\section*{Remote-donor mobility of a two-dimensional electron gas: the strong-screening assumption}

\subsection*{Statement}

A two-dimensional electron gas of sheet density $n_s$ lies at a distance $d$ from a plane of ionised donors of sheet density $N_i$. For strong screening and $k_Fd\gg1$, the mobility set by these donors is
\begin{equation}
\mu_0=\frac{8e\,(k_Fd)^3}{\pi\hbar N_i},\qquad k_F=\sqrt{2\pi n_s},
\label{eq:mu0}
\end{equation}
so that $\mu_0\propto n_s^{3/2}d^3/N_i$. SI units are used and $e>0$ is the elementary charge. The premises are the following.
\begin{enumerate}
\item The electrons occupy one isotropic parabolic subband of mass $m$, with two spin states and one valley. They form a sheet of zero thickness, and their distribution is the zero-temperature Fermi step.
\item The donors are point charges $+e$, placed independently and uniformly in their plane. The densities $N_i$ and $n_s$ are independent parameters.
\item The surrounding medium has a uniform isotropic permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and contains no other mobile charge.
\item Screening is linear and of Thomas--Fermi form. Scattering is treated in the first Born approximation, and transport by the linearised Boltzmann equation.
\end{enumerate}
Under these premises the ratio of the mobility $\mu$ to $\mu_0$ is a function of two pure numbers,
\begin{equation}
\kappa=k_Fd,\qquad s=q_{\mathrm{TF}}d,\qquad
q_{\mathrm{TF}}=\frac{2}{a_B},\qquad a_B=\frac{4\pi\varepsilon\hbar^2}{me^2},
\label{eq:param}
\end{equation}
where $q_{\mathrm{TF}}$ is the Thomas--Fermi wave number and $a_B$ the effective Bohr radius. Equation~\eqref{eq:mu0} results from two separate limits: the small-angle limit $\kappa\to\infty$ and the strong-screening limit $s\to\infty$.

The assumption examined here is strong screening. When it is dropped and the small-angle limit is kept, the mobility for any $s>0$ is
\begin{equation}
\frac{\mu}{\mu_0}=\frac{1+3/s}{1-\Delta(s)},\qquad 0<\Delta(s)<\frac{3}{s^3}.
\label{eq:main}
\end{equation}
The first correction is therefore an increase of the mobility by the fraction
\begin{equation}
\frac{3}{s}=\frac{3}{q_{\mathrm{TF}}d}=\frac{3a_B}{2d},
\label{eq:first}
\end{equation}
and there is no term of order $1/s^2$. For the model AlGaO/Ga$_2$O$_3$ gas specified in the last section, with $d=8$~nm and an assumed mass $m=0.3\,m_e$, the first correction is $33.7$\,\%.

\subsection*{The screened potential of one donor}

Fourier transforms in the plane of the gas are defined by $U(q)=\int U(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$. The bare potential energy of an electron in the field of one donor, $-e^2/(4\pi\varepsilon\sqrt{r^2+d^2})$, has the transform
\begin{equation}
U_0(q)=-\frac{e^2}{2\varepsilon q}\,e^{-qd}.
\end{equation}
In Thomas--Fermi screening the electron density responds locally to the total potential energy $U$, so that $\delta n=-DU$, where $D=m/(\pi\hbar^2)$ is the density of states including spin. The induced density adds the potential energy $e^2\delta n(q)/(2\varepsilon q)$. Self-consistency then requires
\begin{equation}
U=U_0-\frac{q_{\mathrm{TF}}}{q}\,U,\qquad q_{\mathrm{TF}}=\frac{e^2D}{2\varepsilon},
\end{equation}
and this $q_{\mathrm{TF}}$ equals the $2/a_B$ of Eq.~\eqref{eq:param}. The solution is
\begin{equation}
U(q)=-\frac{e^2}{2\varepsilon}\,\frac{e^{-qd}}{q+q_{\mathrm{TF}}}
=-\frac{1}{D}\,\frac{e^{-qd}}{1+q/q_{\mathrm{TF}}}.
\label{eq:U}
\end{equation}

\subsection*{The transport integral}

For independent donor positions, the cross terms between different donors vanish on averaging the squared matrix element at $q\neq0$. The rates of the individual donors therefore add. Elastic scattering through an angle $\theta$ on the Fermi circle transfers the wave number $q=2k_F\sin(\theta/2)$, and the golden rule gives the transport rate
\begin{align}
\frac1\tau&=\frac{2\pi}{\hbar}N_i\int\frac{d^2k'}{(2\pi)^2}\,|U(q)|^2(1-\cos\theta)\,\delta(E_{k'}-E_F)\nonumber\\
&=\frac{N_im}{\pi\hbar^3}\int_0^\pi|U(q)|^2(1-\cos\theta)\,d\theta,
\label{eq:golden}
\end{align}
with $E_k=\hbar^2k^2/(2m)$ and $E_F=E_{k_F}$. The change of variable from $\theta$ to $q$ uses $1-\cos\theta=q^2/(2k_F^2)$ and $d\theta=dq/(k_F\sqrt{1-q^2/4k_F^2})$. With the second form of Eq.~\eqref{eq:U},
\begin{equation}
\frac1\tau=\frac{\pi\hbar N_i}{2mk_F^3}\int_0^{2k_F}
\frac{q^2e^{-2qd}\,dq}{(1+q/q_{\mathrm{TF}})^2\sqrt{1-q^2/4k_F^2}}.
\end{equation}
Putting $x=2qd$ and $\mu=e\tau/m$ gives
\begin{equation}
\frac{\mu_0}{\mu}=I(s,\kappa)=\int_0^{4\kappa}
\frac{w(x)\,dx}{(1+x/2s)^2\sqrt{1-x^2/16\kappa^2}},\qquad
w(x)=\tfrac12x^2e^{-x}.
\label{eq:I}
\end{equation}
The weight $w$ is normalised on the positive half-line. Its moments are
\begin{equation}
\langle x^n\rangle=\int_0^\infty x^nw(x)\,dx=\tfrac12(n+2)!,
\label{eq:moments}
\end{equation}
so that $\langle x\rangle=3$, $\langle x^2\rangle=12$ and $\langle x^3\rangle=60$.

To take the small-angle limit, split the integral at $x=2\kappa$. In the lower part the inverse square root is bounded by $2/\sqrt3$ and tends to 1 at each $x$. The upper part is less than a constant times $\kappa^3e^{-2\kappa}$. By dominated convergence, $I(s,\kappa)$ tends for $\kappa\to\infty$ to
\begin{equation}
F(s)=\int_0^\infty\frac{w(x)\,dx}{(1+x/2s)^2}.
\label{eq:F}
\end{equation}

\subsection*{Where strong screening enters}

The assumption enters at one step: $q+q_{\mathrm{TF}}$ is replaced by $q_{\mathrm{TF}}$ in Eq.~\eqref{eq:U}. This removes the factor $(1+x/2s)^{-2}$ from Eq.~\eqref{eq:F}, leaves $F=1$, and proves Eq.~\eqref{eq:mu0}.

After this replacement the induced density is $\delta n=e^{-qd}$. Its potential cancels $U_0$, so it is the density that the donor would induce on a grounded conducting plane. The remaining potential energy $U=-e^{-qd}/D$ is the local shift of the subband edge needed to hold that density, and it does not contain the permittivity. The rate in Eq.~\eqref{eq:golden} is then proportional to $m/D^2$, hence to $1/m$, and the mass cancels from $e\tau/m$. The absence of both $\varepsilon$ and $m$ from Eq.~\eqref{eq:mu0} is thus a consequence of the strong-screening assumption.

Deleting $q$ from the denominator overstates $|U|$ at every $q>0$, so restoring it lowers the rate and raises the mobility. The size of the change is set by the wave numbers that carry the weight $w$. Their mean is $\langle q\rangle=\langle x\rangle/(2d)=3/(2d)$, which does not involve $k_F$. For $\kappa\gg1$ the condition for strong screening is accordingly $q_{\mathrm{TF}}d\gg1$, whatever the ratio of $q_{\mathrm{TF}}$ to $2k_F$.

\subsection*{The first correction and its remainder}

For $y>0$,
\begin{equation}
\frac{1}{(1+y)^2}=1-2y+\frac{y^2(3+2y)}{(1+y)^2},
\end{equation}
where the last term lies between $0$ and $3y^2$ and equals $3y^2+O(y^3)$. Setting $y=x/2s$ and using the moments of Eq.~\eqref{eq:moments} gives
\begin{equation}
F(s)=1-\frac3s+\frac9{s^2}+O(s^{-3}).
\label{eq:series}
\end{equation}
The first-order term is $-2\langle q\rangle/q_{\mathrm{TF}}$. In the reciprocal $\mu/\mu_0=1/F$ it becomes $+3/s$, which is Eq.~\eqref{eq:first}. The second-order term of the reciprocal is $(3/s)^2-9/s^2=0$.

The remainder follows from the identity
\begin{equation}
w(x)\left[1-\frac{1+3/s}{(1+x/2s)^2}\right]
=\frac{x^4e^{-x}}{(x+2s)^3}
-\frac{d}{dx}\left[\frac{x^3(x+4s)\,e^{-x}}{2(x+2s)^2}\right],
\end{equation}
which is verified by carrying out the derivative. The differentiated bracket vanishes at $x=0$ and at infinity. Integration over the half-line therefore gives
\begin{equation}
1-\left(1+\frac3s\right)F(s)=\Delta(s),\qquad
\Delta(s)=\int_0^\infty\frac{x^4e^{-x}}{(x+2s)^3}\,dx.
\label{eq:Delta}
\end{equation}
The integrand is positive, and replacing $x+2s$ by $2s$ increases it. Hence $0<\Delta<4!/(2s)^3=3/s^3$. Solving Eq.~\eqref{eq:Delta} for $1/F$ proves Eq.~\eqref{eq:main}. It also shows that $\Delta$ is the fraction by which $\mu_0(1+3/s)$ falls short of $\mu_0/F$.

The first correction can be read as a shift of the donor distance. The factors $1/(1+q/q_{\mathrm{TF}})$ and $e^{-q/q_{\mathrm{TF}}}$ agree to first order in $q/q_{\mathrm{TF}}$, and the second turns $e^{-qd}$ in Eq.~\eqref{eq:U} into $e^{-q(d+1/q_{\mathrm{TF}})}$. To this order, finite screening acts as if the donors were farther away by one screening length, $1/q_{\mathrm{TF}}=a_B/2$. Since $1/(1+y)>e^{-y}$ for $y>0$, the shifted potential understates the rate. Together with Eq.~\eqref{eq:main}, this gives for every $s>0$
\begin{equation}
1+\frac3s<\frac{1}{F(s)}<\left(1+\frac1s\right)^3.
\label{eq:bounds}
\end{equation}

The function $F$ also has a closed form. With $z=2s$, write
\begin{equation}
\frac{x^2}{(x+z)^2}=1-\frac{2z}{x+z}+\frac{z^2}{(x+z)^2}.
\end{equation}
The integral of $e^{-x}/(x+z)$ over the half-line is $e^zE_1(z)$, where $E_1(z)=\int_z^\infty e^{-t}\,dt/t$. Integration by parts shows that the integral of $e^{-x}/(x+z)^2$ is $1/z-e^zE_1(z)$. Collecting the three terms,
\begin{equation}
F(s)=2s^2\left[1+2s-4s(s+1)\,e^{2s}E_1(2s)\right].
\label{eq:closed}
\end{equation}

\subsection*{Consequences for the scaling law}

The parameter $s$ contains neither $n_s$ nor $N_i$. In the small-angle limit the law $\mu\propto n_s^{3/2}/N_i$ therefore holds at any screening strength. The dependence on distance changes. With the first correction,
\begin{equation}
\mu\simeq\frac{8e\,k_F^3}{\pi\hbar N_i}\,d^2\left(d+\tfrac32a_B\right),
\label{eq:scaling}
\end{equation}
and the mobility depends on the ratio $\varepsilon/m$ through $a_B$. Differentiating Eq.~\eqref{eq:F} under the integral gives the local exponent at fixed $n_s$ and $N_i$,
\begin{equation}
p=\frac{\partial\ln\mu}{\partial\ln d}
=3-\frac{2}{F(s)}\int_0^\infty\frac{w(x)}{(1+x/2s)^2}\,\frac{x}{x+2s}\,dx.
\label{eq:p}
\end{equation}
Because $x/(x+2s)$ lies between 0 and 1, the exponent lies between 1 and 3. Equation~\eqref{eq:scaling} gives the approximation $p\simeq3-3/(s+3)$.

\subsection*{The correction at finite $k_Fd$}

At finite $\kappa$, dropping strong screening multiplies the mobility by $I(\infty,\kappa)/I(s,\kappa)$. Expanding the screening factor in Eq.~\eqref{eq:I} as before gives
\begin{equation}
\frac{I(\infty,\kappa)}{I(s,\kappa)}=1+\frac{\bar x}{s}+O(s^{-2}),\qquad
\bar x=\frac{1}{I(\infty,\kappa)}\int_0^{4\kappa}\frac{x\,w(x)\,dx}{\sqrt{1-x^2/16\kappa^2}}.
\label{eq:gain}
\end{equation}
For large $\kappa$ the inverse square root is $1+x^2/(32\kappa^2)+O(x^4/\kappa^4)$ on $x<2\kappa$, and the rest of the range contributes an exponentially small amount. The moments of Eq.~\eqref{eq:moments} then give
\begin{equation}
I(\infty,\kappa)=1+\frac{3}{8\kappa^2}+O(\kappa^{-4}),\qquad
\bar x=3+\frac{3}{4\kappa^2}+O(\kappa^{-4}).
\label{eq:kappa}
\end{equation}
The coefficient 3 of the screening correction thus changes at order $\kappa^{-2}$. Finite $\kappa$ by itself lowers the mobility, by the fraction $3/(8\kappa^2)$ at leading order. This term falls as $1/d^2$, whereas the screening correction falls as $1/d$, so the screening correction is the leading departure from Eq.~\eqref{eq:mu0} at large $d$.

\subsection*{Size in an AlGaO/Ga$_2$O$_3$ gas}

Take $n_s=2 \times 10^{12}\,\mathrm{cm^{-2}}$, a temperature $T=5$~K and an effective donor distance $d=8$~nm, identified with the separation of the two planes. For the permittivity take $\varepsilon_r=10.2$, the compiled room-temperature static value of Ga$_2$O$_3$ along $a^*$ (listed by Gopalan 2020). The model assumes that this value holds in all directions, in barrier and channel alike, and at the stated temperature. The mass $m=0.3\,m_e$ and the donor density $N_i=2 \times 10^{12}\,\mathrm{cm^{-2}}$ are assumed parameters. The results below are those of this model.

The Fermi wave number is $k_F=0.354\,\mathrm{nm^{-1}}$ and the Fermi energy is $E_F=16.0$~meV. The ratio $k_BT/E_F$, which the first premise sets to zero, is $0.027$. The effective Bohr radius is $a_B=1.80$~nm, so that $q_{\mathrm{TF}}=1.11\,\mathrm{nm^{-1}}$, against a mean transferred wave number $3/(2d)=0.188\,\mathrm{nm^{-1}}$. The two parameters and the first correction are
\begin{equation}
\kappa=2.84,\qquad s=8.89,\qquad \frac3s=0.337.
\end{equation}
The table gives the mobility at each level of approximation. The last two rows come from numerical integration of Eq.~\eqref{eq:I}.

\begin{center}
\begin{tabular}{lllcc}
\hline
Screening & Angles & Formula & $\mu/\mu_0$ & $\mu$ ($\mathrm{cm^2\,V^{-1}\,s^{-1}}$)\\
\hline
strong & small & $\mu_0$ & $1$ & $4.41 \times 10^{4}$\\
first correction & small & $\mu_0(1+3/s)$ & $1.337$ & $5.90 \times 10^{4}$\\
finite & small & $\mu_0/F(s)$ & $1.340$ & $5.91 \times 10^{4}$\\
strong & all & $\mu_0/I(\infty,\kappa)$ & $0.944$ & $4.16 \times 10^{4}$\\
finite & all & $\mu_0/I(s,\kappa)$ & $1.279$ & $5.64 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

In the small-angle limit the first correction accounts for all but $\Delta=0.21$\,\% of the mobility, within the bound $3/s^3=0.43$\,\% of Eq.~\eqref{eq:main}. Truncating the rate at first order instead gives $\mu/\mu_0=1/(1-3/s)=1.51$. This exceeds even the upper bound $(1+1/s)^3=1.38$ of Eq.~\eqref{eq:bounds}, because the omitted term $9/s^2$ of Eq.~\eqref{eq:series} is present in the rate and cancels in the mobility.

The distance exponent from Eq.~\eqref{eq:p} is $p=2.74$ in place of 3. The correction $3/s$ is independent of the assumed donor density and inversely proportional to the assumed mass. It falls to one tenth at $d=15a_B=27.0$~nm.

With all scattering angles kept, $\bar x=3.14$, and the first-order term of Eq.~\eqref{eq:gain} is $\bar x/s=35.3$\,\%. The full ratio in that equation gives an increase of $35.5$\,\% on dropping strong screening. The reduction caused by finite $\kappa$ at strong screening is smaller, $5.6$\,\%. With both limits dropped, the remote-donor mobility of the model is $5.64 \times 10^{4}\,\mathrm{cm^2\,V^{-1}\,s^{-1}}$, which is $28$\,\% above the value of Eq.~\eqref{eq:mu0}.

Dropping the two limits behind Eq.~\eqref{eq:mu0}, singly and together, gives the ratios $\mu/\mu_0$ of the table, which the figure follows as functions of $d$ at fixed $n_s=2 \times 10^{12}\,\mathrm{cm^{-2}}$ and $a_B=1.80$~nm. The first correction $1+3/s$ stays close to the small-angle result $1/F(s)$ over the whole range, and keeping all angles lowers the mobility by less than finite screening raises it. At large $d$ the angular correction dies away as $1/d^2$ and the screening correction only as $1/d$, so the full result approaches $\mu_0(1+3/s)$ well before it approaches $\mu_0$.

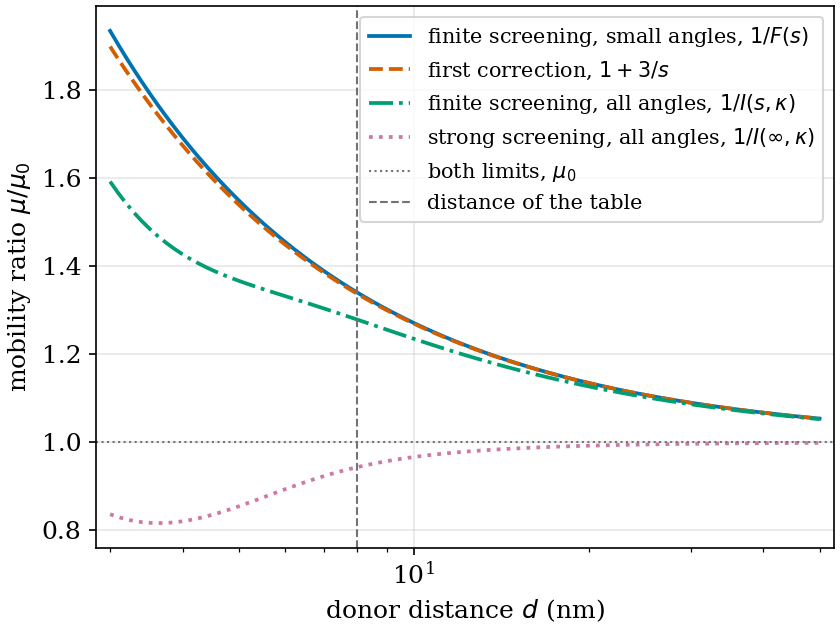

